# Equilibrium period of a half-covered stripe adlayer

An adsorbate covers half of a crystal surface in parallel stripes. Covered and bare regions carry different surface stresses, so each boundary pulls on the substrate. The resulting elastic relaxation favours many boundaries, while the energy of making a boundary favours few. The goal is the period $D$ at which the total energy is lowest:

$$D^*=\pi a\,\exp\!\left(1+\frac{g}{C}\right),\qquad C=\frac{(1-\nu^2)\,t^2}{\pi E}.$$

At each **Pause**, cover the lines that follow and write down your prediction first.

## 1. Premises and conventions

**Geometry.** The substrate fills $z>0$, with its surface at $z=0$. Stripes run along $y$ and repeat along $x$ with period $D$. Each period holds one covered and one bare stripe, both of width $D/2$.

**Substrate.** The solid is linear, isotropic and infinitely deep, with Young's modulus $E$ and Poisson's ratio $\nu$. Nothing varies along $y$ and there is no strain along $y$, which is the condition of plane strain. The displacement is periodic in $x$, and the strain vanishes at great depth.

**Surface stress.** A surface strain $\varepsilon_{xx}$ changes the surface energy per undeformed area by $\tau(x)\,\varepsilon_{xx}$. A positive $\tau$ is tensile. The values of $\tau$ in the two regions differ by $t$ and do not depend on strain.

**Boundaries.** Each boundary costs an energy $g$ per length, before elastic relaxation. Its stress step is smeared by convolution with the normalised profile

$$w(x)=\frac{1}{\pi}\,\frac{a/2}{x^2+a^2/4}.$$

This defines the cutoff length $a$: it is the full width of $w$ at half its maximum.

**Energy zero.** The coverage is fixed at one half, so the strain-free energies of the two regions add a constant that does not depend on $D$. That constant is dropped. The symbol $W$ denotes the remaining energy per surface area.

**Pause.** How many boundaries does one period contain, and what does this give for the boundary energy per area?

There are two: one from bare to covered and one from covered to bare. Per length along $y$, a period has area $D$ and boundary energy $2g$. Hence

$$W_{\text{boundary}}=\frac{2g}{D}.$$

## 2. How surface stress loads the substrate

Let $u(x)$ be the displacement along $x$ at the surface, and let $T(x)$ be the tangential force per area that holds the substrate in this shape. By Clapeyron's theorem for a linear elastic body, the stored energy is half the product of load and displacement. Adding the work of the surface stress gives

$$W_{\text{el}}=\frac1D\int_0^D\left(\frac12\,T\,u+\tau\,\frac{du}{dx}\right)dx .$$

The normal displacement does not appear in the surface term. Equilibrium therefore requires zero normal load, which is why the stored energy contains the tangential load alone.

**Pause.** Integrate the second term by parts. Which quantity acts as a force on the substrate?

The end terms cancel because $\tau$ and $u$ are periodic, so

$$W_{\text{el}}=\frac1D\int_0^D\left(\frac12\,T\,u-f\,u\right)dx,\qquad f=\frac{d\tau}{dx}.$$

The force per area is the gradient of the surface stress. It is concentrated at the boundaries. The integral of $f$ across an isolated boundary is $+t$ or $-t$, a force per length. A constant added to $\tau$ leaves $f$ unchanged, so the mean surface stress drops out.

## 3. Response of the half-space to one wave

We need the displacement produced by the tangential load $T=T_q\cos qx$ with $q>0$. In plane strain the stresses can be written with an Airy function $\phi$:

$$\sigma_{xx}=\frac{\partial^2\phi}{\partial z^2},\qquad \sigma_{zz}=\frac{\partial^2\phi}{\partial x^2},\qquad \sigma_{xz}=-\frac{\partial^2\phi}{\partial x\,\partial z}.$$

These forms satisfy force balance identically. Compatibility of the strains requires $\nabla^4\phi=0$. Take

$$\phi=B\,z\,e^{-qz}\sin qx .$$

Since $e^{-qz}\sin qx$ is harmonic, its product with $z$ is biharmonic. The function also decays with depth, as required.

**Pause.** Which boundary condition does the factor $z$ enforce?

It makes $\phi$ vanish at $z=0$ for every $x$. Therefore $\sigma_{zz}=-q^2\phi$ vanishes there, and the normal load is zero.

The shear stress is

$$\sigma_{xz}=-Bq(1-qz)e^{-qz}\cos qx .$$

The outward normal of the solid points along $-z$, so the applied tangential load is $T=-\sigma_{xz}$ at $z=0$. This equals $Bq\cos qx$, which fixes $B=T_q/q$.

The stress along the surface follows from two derivatives in $z$:

$$\sigma_{xx}\big|_{z=0}=-2qB\sin qx=-2T_q\sin qx .$$

With $\sigma_{zz}=0$ at the surface, Hooke's law in plane strain reads $\varepsilon_{xx}=(1-\nu^2)\sigma_{xx}/E$. Hence

$$\frac{du}{dx}=-\frac{2(1-\nu^2)}{E}\,T_q\sin qx .$$

Integration over $x$, with the uniform translation set to zero, gives

$$u=\frac{T_q}{k_q}\cos qx,\qquad k_q=\frac{Eq}{2(1-\nu^2)} .$$

The substrate acts as a spring whose stiffness per area is proportional to $q$. Long waves are soft because they spread their strain over a greater depth.

## 4. Relaxation energy of one wave

Let the surface-stress force contain the wave $f_q\cos qx$, and let the displacement be $u_q\cos qx$. The mean of $\cos^2 qx$ over a period is $1/2$. The load needed to hold this displacement has amplitude $k_qu_q$, so the energy per area is

$$W_q=\frac14\,k_q u_q^2-\frac12\,f_q u_q .$$

**Pause.** Minimise with respect to $u_q$. What is the sign of the energy at the minimum?

The derivative $\tfrac12k_qu_q-\tfrac12f_q$ vanishes at $u_q=f_q/k_q$. Substitution gives

$$W_q=-\frac{f_q^2}{4k_q}.$$

The sign is negative: relaxation lowers the energy. The stored elastic energy is positive, but the surface stress releases twice as much.

Waves with different wavenumbers contribute separately, because their products average to zero over a period. A displacement wave that is absent from $f$ costs energy without any gain, so its amplitude is zero at the minimum.

## 5. Wave content of the stripe pattern

Place one boundary at $x=0$ and subtract the mean surface stress. Before smearing, $\tau=t/2$ for $0<x<D/2$ and $\tau=-t/2$ for $-D/2<x<0$. This function is odd, so it has a sine series with wavenumbers $q_n=2\pi n/D$ and coefficients

$$b_n=\frac2D\int_{-D/2}^{D/2}\tau(x)\sin(q_nx)\,dx=\frac{t}{\pi n}\left[1-(-1)^n\right].$$

Thus $b_n=2t/(\pi n)$ for odd $n$, and $b_n=0$ for even $n$.

**Pause.** The force is the derivative of $\tau$. How do its amplitudes depend on odd $n$ before smearing?

They do not depend on $n$:

$$q_nb_n=\frac{2\pi n}{D}\,\frac{2t}{\pi n}=\frac{4t}{D}.$$

Equal amplitudes at all odd $n$ describe sharp line forces of alternating sign. Smearing supplies the decay at large $n$. To find it, evaluate

$$\frac1\pi\int_0^\infty e^{-qa/2}\cos qx\,dq=\frac1\pi\,\mathrm{Re}\,\frac{1}{a/2-ix}=w(x).$$

The Fourier transform of $w$ is therefore $e^{-|q|a/2}$. Convolution with the even function $w$ multiplies each wave by this factor, and the force amplitudes become

$$f_n=\frac{4t}{D}\,e^{-\pi na/D}\qquad(n\ \text{odd}).$$

## 6. Summing the waves

Insert $f_n$ and $k_n=Eq_n/[2(1-\nu^2)]$ into the energy of one wave:

$$\frac{f_n^2}{4k_n}=\frac{16t^2}{D^2}\,e^{-2\pi na/D}\;\frac{1-\nu^2}{2E}\;\frac{D}{2\pi n}
=\frac{4C}{D}\,\frac{e^{-2\pi na/D}}{n},\qquad C=\frac{(1-\nu^2)t^2}{\pi E}.$$

The quantity $C$ is an energy per length, like $g$. Define $s=\pi a/D$. The total relaxation energy is

$$W_{\text{el}}=-\frac{4C}{D}\sum_{n\ \text{odd}}\frac{e^{-2ns}}{n}.$$

**Pause.** Without the exponential factor, would this sum converge?

No. The sum of $1/n$ over odd $n$ grows without limit, so a perfectly sharp line force would have an infinite relaxation energy. The cutoff makes the sum finite.

For $0<y<1$, subtracting the series of $\ln(1-y)$ from that of $\ln(1+y)$ cancels the even powers and doubles the odd ones:

$$\sum_{n\ \text{odd}}\frac{y^n}{n}=\frac12\ln\frac{1+y}{1-y}.$$

With $y=e^{-2s}$ the fraction on the right equals $\coth s$. Therefore

$$W_{\text{el}}=-\frac{2C}{D}\ln\coth\frac{\pi a}{D},$$

and the total energy is

$$W=\frac2D\left[g-C\ln\coth\frac{\pi a}{D}\right].$$

This holds for any ratio $a/D$ within the stated premises.

## 7. Boundaries much narrower than the period

Now add the premise $\pi a\ll D$, so that $s$ is small. The expansion $\coth s=1/s+s/3+\dots$ gives

$$\ln\coth s=\ln\frac1s+\frac{s^2}{3}+\dots$$

Keeping the leading term yields

$$W(D)=\frac2D\left[g-C\ln\frac{D}{\pi a}\right].$$

**Pause.** Suppose $g>0$. Can forming stripes still lower the energy below that of two infinitely wide regions?

Yes. As $D\to\infty$, $W$ tends to zero, which is the energy of the two wide regions. The bracket becomes negative once $D$ exceeds $D_0=\pi a\,e^{g/C}$. Beyond $D_0$ the stripe pattern has the lower energy.

## 8. The equilibrium period

Differentiate, remembering that both the prefactor and the logarithm depend on $D$:

$$\frac{dW}{dD}=-\frac{2}{D^2}\left[g+C-C\ln\frac{D}{\pi a}\right].$$

**Pause.** Set the bracket to zero and solve for $D$. By what factor does the result exceed $D_0$?

The condition is $\ln(D/\pi a)=1+g/C$, hence

$$\boxed{D^*=\pi a\,\exp\!\left(1+\frac gC\right)}$$

and $D^*=e\,D_0$, where $e$ is the base of natural logarithms.

For $D<D^*$ the derivative is negative, and for $D>D^*$ it is positive. The stationary point is therefore the global minimum of this leading-order energy. The curvature there is

$$\frac{d^2W}{dD^2}\bigg|_{D^*}=\frac{2C}{D^{*3}}>0 .$$

At the minimum the bracket in $W$ equals $-C$, so

$$W(D^*)=-\frac{2C}{D^*}.$$

## 9. What the cutoff means

The values of $a$ and $g$ belong together. Suppose the same physical boundary is described with a cutoff $\lambda a$ instead of $a$. The leading-order energy keeps its value at every $D$ if $g$ is replaced by $g-C\ln\lambda$.

**Pause.** What happens to $D^*$ under this joint change?

The prefactor gains $\lambda$ and the exponential gains $1/\lambda$, so $D^*$ is unchanged. A boundary energy must be quoted together with its cutoff.

The same $a$ also has a meaning for sharp line forces. Without smearing, the surface displacement is

$$u(x)=\sum_{n\ \text{odd}}\frac{4t}{Dk_n}\cos q_nx=\frac{2(1-\nu^2)t}{\pi E}\,\ln\cot\frac{\pi x}{D},\qquad 0<x<\frac D2 .$$

The sum follows from the real part of the series in Section 6 at $y=e^{2\pi ix/D}$, by Abel's theorem. Evaluate the displacement at a distance $a$ from each line force instead of on the line itself. Each period contains two forces, $+t$ and $-t$, with opposite displacements. Half the product of force and displacement, summed over both and taken with a minus sign, gives

$$-t\,u(a)=-2C\ln\cot\frac{\pi a}{D}.$$

For $\pi a\ll D$ this becomes $-2C\ln(D/\pi a)$ per period, in agreement with Section 7. Both definitions of the cutoff lead to the same $D^*$ at leading order.

## 10. First correction for a finite boundary width

Return to the energy of Section 6 and write it in terms of $s$:

$$W=\frac{2}{\pi a}\,s\left[g-C\ln\coth s\right].$$

Since $d(\ln\coth s)/ds=-2/\sinh 2s$, the stationary condition is

$$\ln\coth s=\frac gC+\frac{2s}{\sinh2s}.$$

**Pause.** Expand both sides to order $s^2$. Does the finite width lengthen or shorten the period?

The left side is $\ln(1/s)+s^2/3$, and the right side is $g/C+1-2s^2/3$. Thus

$$\ln\frac1s=1+\frac gC-s^2,\qquad D=D^*e^{-s^2}$$

to this order. The period becomes shorter, by a relative amount $s^2$.

## 11. Sensitivity to the stress difference

Since $C\propto t^2$, the exponent $g/C$ varies as $1/t^2$. At fixed $g$, $a$, $E$ and $\nu$,

$$\frac{d\ln D^*}{d\ln t}=-\frac{2g}{C}.$$

**Pause.** For $g>0$, does a larger stress difference give wider or narrower stripes?

It gives narrower stripes. Larger forces at the boundaries increase the relaxation gained per boundary, so the balance shifts towards more boundaries.

## 12. Numerical illustration: oxygen-induced stripes on Cu(110)

Consider a model of oxygen-covered and bare stripes of equal width on Cu(110). The elastic constants of copper at room temperature are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (compiled values, Blaschke).

The derivation requires an isotropic solid. The model therefore replaces the cubic stiffness tensor by its average over all orientations, the Voigt average. Averaging preserves the two sums $c_{iijj}$ and $c_{ijij}$, with repeated indices summed. For bulk modulus $\kappa$ and shear modulus $G$ this gives

$$9\kappa=3C_{11}+6C_{12},\qquad 3\kappa+10G=3C_{11}+6C_{44},$$

and therefore

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

The isotropic relations then supply

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$

In this model the face orientation does not enter the elastic response.

Three further parameters are assumed: a stress difference $t=$ 1.0 N/m, a boundary energy $g=$ 25 meV/nm and a cutoff $a=$ 0.3 nm.

**Pause.** Before reading the table, list the order in which the quantities must be computed.

| Quantity | Value |
|---|---|
| $\kappa$ | 137 GPa |
| $G$ | 54.8 GPa |
| $E$ | 145 GPa |
| $\nu$ | 0.323 |
| $C$ | 12.3 meV/nm |
| $g/C$ | 2.04 |
| $D^*$ | 19.7 nm |
| Stripe width $D^*/2$ | 9.85 nm |
| $W(D^*)$ | −1.24 meV/nm² |

The ratio $\pi a/D^*$ is 0.0479. Solving the stationary condition of Section 10 numerically gives a period of 19.65 nm, compared with 19.69 nm from the leading-order formula.

How sharply does the energy select this period? The figure shows the energy $W$ of Section 6 against $D$ for the copper constants above, with $t=$ 1.0 N/m, $g=$ 25 meV/nm and $a=$ 0.3 nm held fixed. The minimum is lopsided: at half the equilibrium period 62 % of the energy gain remains, but at twice that period 85 % does.

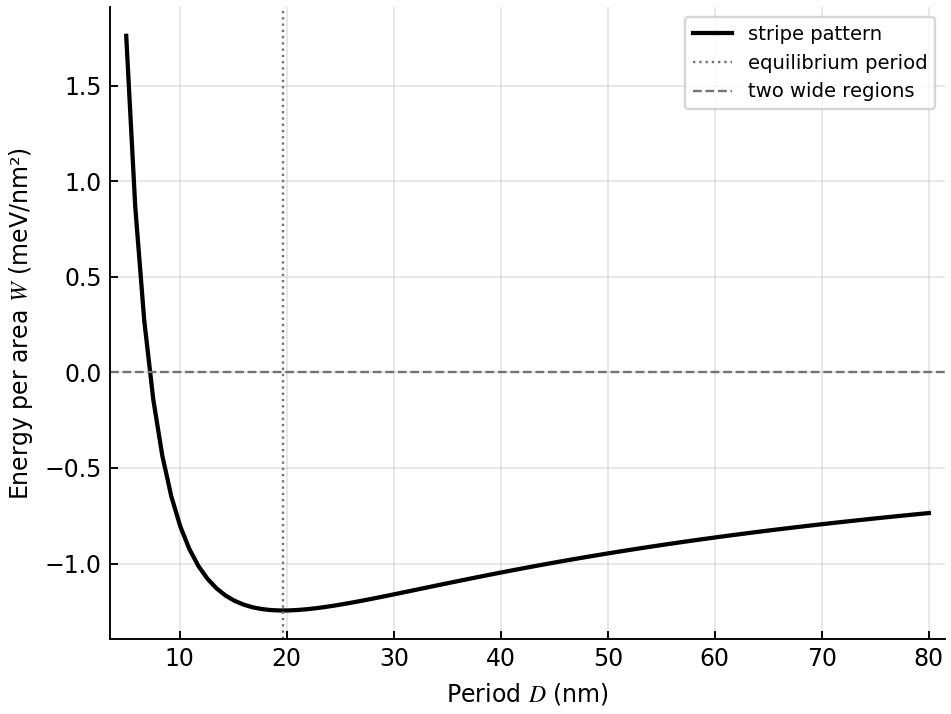

Multiplying the assumed $t$ by 1.1, with the other parameters fixed, multiplies $D^*$ by 0.702. These periods are results of the model, since they rest on the assumed $t$, $g$ and $a$. For the stated parameters, the predicted equilibrium period is **19.7 nm**.